APPENDIX: THE Q⁴ TERM OF G₊, GRADIENT CORRECTIONS AND THE PBE CONDITION

1. Conventions and result

The electron gas is spin-unpolarised, at zero temperature, with mean density n = kF³/(3π²) and a neutralising background. Gaussian notation is used: e² stands for the squared elementary charge divided by 4πε₀. The Coulomb interaction is v(q) = 4πe²/q², the Bohr radius is a₀ = ħ²/(me²), and Q = q/kF.

A weak static potential energy w(q) produces the density change δn(q) = χ(q)w(q). The response of non-interacting electrons of the same density is χ₀(q) < 0. The local-field factor G₊ is defined by

1/χ(q) = 1/χ₀(q) − v(q)[1 − G₊(q)].   (1)

Its expansion at small Q is taken as

G₊ = A Q² + D Q⁴.   (2)

The exchange-correlation energy is written as a local-density part plus a gradient correction,

E_xc = ∫ e_xc(n) d³r + ∫ B(n) |∇n|² d³r,   (3)

where e_xc is the energy per volume of the uniform gas. The first result is

B = −2πe² D/kF⁴.   (4)

The second concerns the functional of Perdew, Burke and Ernzerhof (PBE),

E_xc = ∫ n [ε_x F_x(s) + ε_c + H(t)] d³r,   ε_x = −3e²kF/(4π),

F_x = 1 + κ − κ/(1 + μs²/κ),

H = (e²/a₀) γ ln{1 + (β/γ) t² (1 + bt²)/(1 + bt² + b²t⁴)}.

Here ε_c is the correlation energy per electron of the uniform gas, κ and γ are positive constants, and b > 0 depends on the density. The reduced gradients are

s = |∇n|/(2kF n),   t = |∇n|/(2k_s n),   k_s² = 4kF/(πa₀).

To second order in the gradient, F_x = 1 + μs² and H = (e²/a₀)βt². The two gradient terms cancel when

μ = π²β/3.   (5)

With the assumed value β = 0.066725, this gives μ = 0.2195.

2. First derivation: the perturbation energy of a weak pseudopotential

This route compares two expressions for one energy. The first comes from minimising a density functional, the second from the response function.

Step 1. The trial density. Let one Fourier component of a local pseudopotential act on the gas, w(r) = w cos(q·r) with q ≠ 0. By translation and inversion symmetry the first-order density is

n(r) = n + a cos(q·r).

The energy is needed to order w². Because the functional is stationary at the true density, density changes of order w² do not enter at this order. The amplitude a is therefore the one variable.

Step 2. The energy per volume. The means of cos² and sin² over a period are both 1/2. The contributions of first and second order are:

– external potential: wa/2;
– electrostatic energy: v(q)a²/4;
– local exchange-correlation energy: e_xc″(n)a²/4, where the primes denote derivatives with respect to n;
– gradient correction: Bq²a²/2, since |∇n|² = q²a² sin²(q·r).

In the last term B is taken at the mean density, because |∇n|² is already of second order.

The kinetic energy T_s of non-interacting electrons has a second-order part τa². Its coefficient follows from a non-interacting gas in a potential u cos(q·r). There the energy ua/2 + τa² is stationary at a = −u/(4τ). By definition of χ₀ this equals χ₀u, so τ = −1/(4χ₀).

Step 3. Minimisation. The sum is

E(a)/V = wa/2 + Ma²/4,   M = −1/χ₀ + v + e_xc″ + 2Bq².   (6)

For M > 0 the minimum lies at a = −w/M, and its value is

E₂/V = −w²/(4M).   (7)

Step 4. The same energy from response theory. For a linear response the second-order energy is half the interaction of the induced density with the potential:

E₂/V = (1/2)(aw/2) = χw²/4.   (8)

Equations (7) and (8) give M = −1/χ. Inserting (1) and (6), the terms −1/χ₀ and v cancel on both sides, and

e_xc″ + 2Bq² = −v(q)G₊(q).   (9)

Step 5. Comparison of powers. With (2), the right-hand side of (9) is

−4πe²A/kF² − 4πe²D q²/kF⁴.

The constant terms give A = −kF² e_xc″/(4πe²). The terms in q² give 2B = −4πe²D/kF⁴, which is (4).

For the functional (3) itself, (9) was derived at every q ≠ 0 with M > 0. Its local-field factor is therefore AQ² + DQ⁴ without further terms. For the electron gas, (4) identifies the coefficients of a small-q expansion.

Step 6. The PBE coefficients. In a density wave of amplitude a, s² and t² are of order a². The second-order energy therefore contains F_x and H through their quadratic terms, with prefactors at the mean density. The exchange term nε_xμs² gives

B_x = nε_xμ/(4kF²n²) = −3e²μ/(16πkF n) = −9πe²μ/(16kF⁴),

where n = kF³/(3π²) was used in the last step. The correlation term n(e²/a₀)βt² gives

B_c = (e²/a₀)β/(4k_s²n) = πe²β/(16kF n) = 3π³e²β/(16kF⁴).

The Bohr radius has cancelled, so both coefficients scale with density in the same way. Solving (4) for D and adding the two parts,

D = −(B_x + B_c)kF⁴/(2πe²) = (9/32)(μ − π²β/3).   (10)

Setting D = 0 gives (5). At that value the PBE kernel of a uniform gas reduces to e_xc″. To second order in the pseudopotential, the functional then gives the same energy as its local-density part.

3. Second derivation: moments of the kernel in real space

This route uses neither a density wave nor a minimisation. It expands a non-local energy for a small, smooth and slowly varying density change, then compares gradient energies point by point.

Step 1. The kernel and G₊. Let K(u), with u = r′ − r, be the second functional derivative of E_xc at the uniform density. It depends on u = |u| because the gas is homogeneous and isotropic. Its Fourier transform is f_xc(q).

In Kohn–Sham theory the density responds as that of non-interacting electrons to the total potential:

δn = χ₀[w + vδn + f_xcδn].

Dividing by χ₀δn and using w/δn = 1/χ gives 1/χ = 1/χ₀ − v − f_xc. Comparison with (1) yields f_xc = −vG₊.

Step 2. The second moment in reciprocal space. Define

M₂ = ∫ K(u) u² d³u,

and assume that ∫|K|(1 + u²)d³u is finite. Isotropy removes the term linear in q and replaces (q·u)² by q²u²/3. Hence

f_xc(q) = f_xc(0) − q²M₂/6 + o(q²).   (11)

The q² term of −vG₊ is −4πe²Dq²/kF⁴. Therefore

M₂ = 24πe²D/kF⁴.   (12)

Step 3. The energy of a slow variation. Let δn(r) be smooth and localised. The second-order exchange-correlation energy is

E⁽²⁾ = (1/2)∫∫ K(u) δn(r) δn(r+u) d³r d³u.

The product of the two density changes obeys

δn(r)δn(r+u) = (1/2)[δn(r)² + δn(r+u)²] − (1/2)[δn(r+u) − δn(r)]².

This separates the energy into

E⁽²⁾ = (1/2)f_xc(0)∫δn² d³r − (1/4)∫∫K(u)[δn(r+u) − δn(r)]² d³r d³u.   (13)

By the compressibility sum rule f_xc(0) = e_xc″(n), so the first term is the second-order part of the local-density energy. The second term is the non-local correction.

Step 4. The gradient limit. Stretch a fixed shape ν, so that δn(r) = ν(r/L) with L → ∞. At fixed u, the difference δn(r+u) − δn(r) tends to u·∇δn in leading order.

To exchange this limit with the integral over u, write the difference as the integral of u·∇δn along the segment from r to r+u. The Cauchy–Schwarz inequality then gives

∫[δn(r+u) − δn(r)]² d³r ≤ u²∫|∇δn|² d³r.

Since |K|u² is integrable, dominated convergence allows the exchange. The angular mean of (u·∇δn)² is u²|∇δn|²/3. The correction in (13) becomes

−(1/4)(M₂/3)∫|∇δn|² d³r = −(M₂/12)∫|∇δn|² d³r.

Comparison with (3) gives

B = −M₂/12.   (14)

Inserting (12) gives B = −2πe²D/kF⁴, which is (4). The gradient coefficient and the Q⁴ coefficient are thus two expressions of one second moment.

Step 5. The PBE condition point by point. Now let n(r) be any positive, smooth, non-uniform density, with kF and k_s evaluated locally. From the definitions of s and t,

t² = (kF²/k_s²)s² = (πkF a₀/4)s².   (15)

The sum of the quadratic gradient terms in the PBE energy density is therefore

nε_xμs² + n(e²/a₀)βt²
= ne²kF s²[−3μ/(4π) + πβ/4]
= (3ne²kF/(4π))(π²β/3 − μ)s².   (16)

The prefactor is positive wherever ∇n ≠ 0. The sum vanishes there exactly when μ = π²β/3, which is (5). The coefficient B is then zero at every density, and (4) gives D = 0.

Because (16) is an identity at each point, the quadratic terms cancel for density variations of any amplitude. Terms of higher order in s and t are not part of this statement.

4. Application: a model trivalent metal

The second-order energy of a model trivalent metal, summed over two shells of reciprocal-lattice vectors, shows what the cancellation does. The model is an fcc crystal with assumed valence Z = 3 and assumed cubic edge 4 Å. Each ion carries an empty-core pseudopotential, equal to −Ze²/r outside an assumed core radius of 0.6 Å and zero inside. All energies below belong to this model.

With Ω the volume per ion, the Fourier coefficients of the lattice potential are

W_G = −4πZe² cos(GR_c)/(ΩG²).

The second-order energy per ion is

E₂ = (Ω/2) Σ_G χ(G)W_G²,   (17)

where G ≠ 0 runs over the reciprocal lattice. The sum is taken over the 8 vectors {111} and the 6 vectors {200}. The non-interacting response is the Lindhard function,

χ₀ = −(mkF/(π²ħ²)){1/2 + [(1−x²)/(4x)] ln|(1+x)/(1−x)|},   x = q/(2kF).

The uniform part of the kernel is restricted to exchange. Then e_x = nε_x is proportional to n^(4/3), its second derivative is −πe²/kF², and A = 1/4. Two choices of the gradient term are compared:

(a) exchange and correlation gradients with μ = π²β/3, so D = 0;
(b) the exchange gradient alone with the same μ, so D = 9μ/32 = 0.0617.

Shell | Q | W_G (eV) | G₊ in (a) | G₊ in (b)
{111} | 1.54 | 0.282 | 0.590 | 0.934
{200} | 1.77 | 1.06 | 0.787 | 1.40

The two shells contribute −0.882 eV per ion in case (a) and −1.05 eV per ion in case (b). Omitting the correlation gradient changes the energy by −0.172 eV per ion.

The sign follows from (1). Differentiation gives ∂χ/∂G₊ = −vχ², so a positive D makes χ more negative and lowers E₂. To first order in D, with vDQ⁴ = −2Bq² from (4), the change is

ΔE₂ = ΩB Σ_G G²|n_G|²,   n_G = χ(G)W_G,   (18)

where χ is taken at D = 0. This is the gradient energy of the density found without the gradient term. For the exchange gradient alone it amounts to −0.144 eV per ion. The full change is larger in magnitude, because the density also adjusts to the gradient term.

The full energy change falls increasingly below the straight line of the first-order result (18) as β grows. Both are plotted for omitting the correlation gradient, with μ = π²β/3 following β and with the valence Z = 3, the cubic edge of 4 Å and the core radius of 0.6 Å held fixed. The vertical line marks the assumed β = 0.066725.

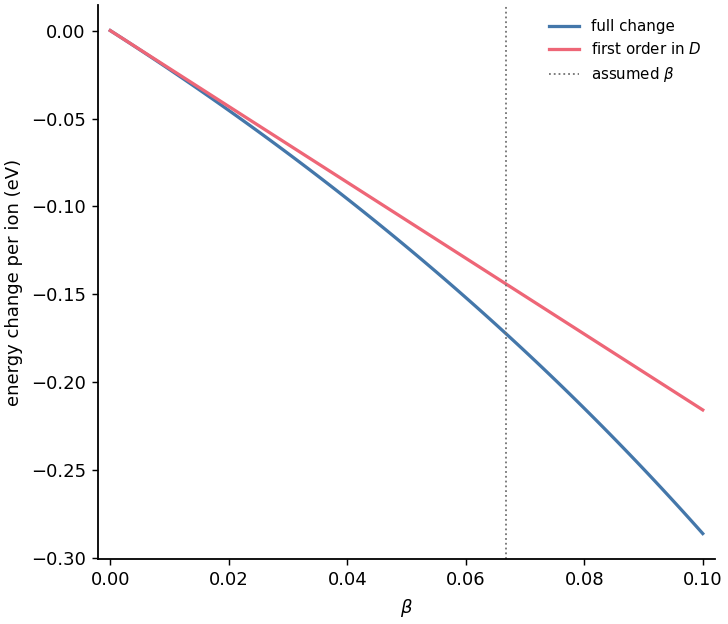

5. What each route assumes

Both routes assume a spin-unpolarised, homogeneous and isotropic reference state, a static perturbation, and an expansion of G₊ that holds through order Q⁴. Both take the PBE forms as given. The numerical value of μ rests on the assumed β.

The first route assumes:

– a weak pseudopotential, so that terms beyond w² are dropped;
– a stationary energy functional with M > 0, so that the density wave has a stable amplitude;
– an exchange-correlation energy of the form (3) for the density wave considered.

It does not need a kernel with finite moments in real space. Its PBE condition is a statement about the second-order energy around a uniform density.

The second route assumes:

– a kernel for which ∫|K|(1 + u²)d³u is finite;
– a density change that is small and varies slowly, for the mapping (4);
– the compressibility sum rule, which identifies the local part of (13) but does not enter B or D.

It does not need a sinusoidal density or a minimisation over its amplitude. Its PBE condition needs neither a small nor a slow variation, since it concerns the quadratic terms in s and t at each point.